The manuscript follows an orbital instability of closed-shell $p^2$ carbon (restricted Hartree–Fock, STO-3G) to the bottom of the yellow curve and concludes that the determinant found there is stable. Many of us expect this of a downhill search. The figure supports the descent, but not the stability.

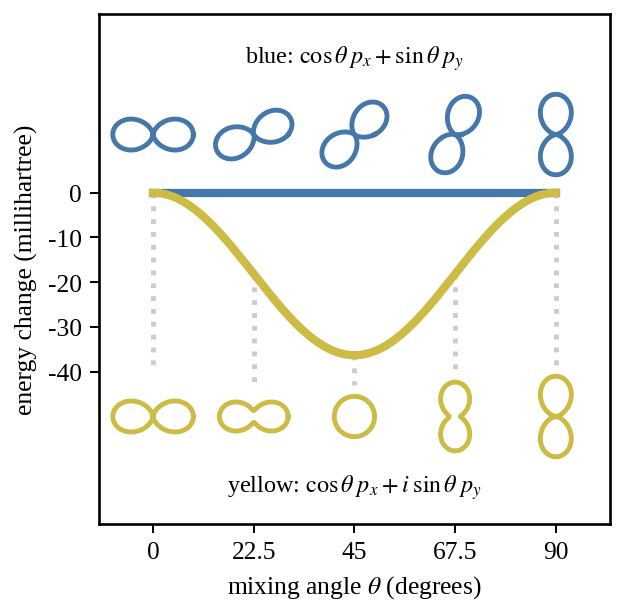

Each point on the yellow curve places both electrons in the same orbital, so the curve tests only one direction. The outlines beneath it suggest another. Read the depth $D$ at 45°, where the outline is round. That density is the average of the two dumbbells at the ends of the row. Let $J_o$ be the repulsion between two electrons in the same dumbbell, and $J$ that between one in each. The round pair then has repulsion $(J_o+J)/2$, and since $p_x$ and $p_y$ have equal one-electron energies, $D=(J_o-J)/2$.

Now give the spins different orbitals: $p_x$ for spin up, $p_y$ for spin down. The repulsion is $J$, which puts this determinant at $-2D$, well below the last tick label.

No barrier separates the two. With $p_\pm=(p_x\pm i\,p_y)/\sqrt2$, take

$$\phi_\uparrow=\cos\beta\,p_++\sin\beta\,p_-,\qquad \phi_\downarrow=\cos\beta\,p_+-\sin\beta\,p_-.$$

One density lengthens along $x$ as the other lengthens along $y$, and the energy changes by $-D\sin^2 2\beta$ from the yellow minimum. The bottom of the drawn valley is therefore the top of an equally deep descent once the spins are free.

To claim stability, the authors need the lowest eigenvalues of the orbital Hessian *at 45°*, for real and imaginary rotations into all virtual orbitals. They should also state whether the two spins must share orbitals. If so, the claim may survive as one about closed-shell determinants only; carbon's ground state is a triplet in any case. If not, the argument above already rules it out.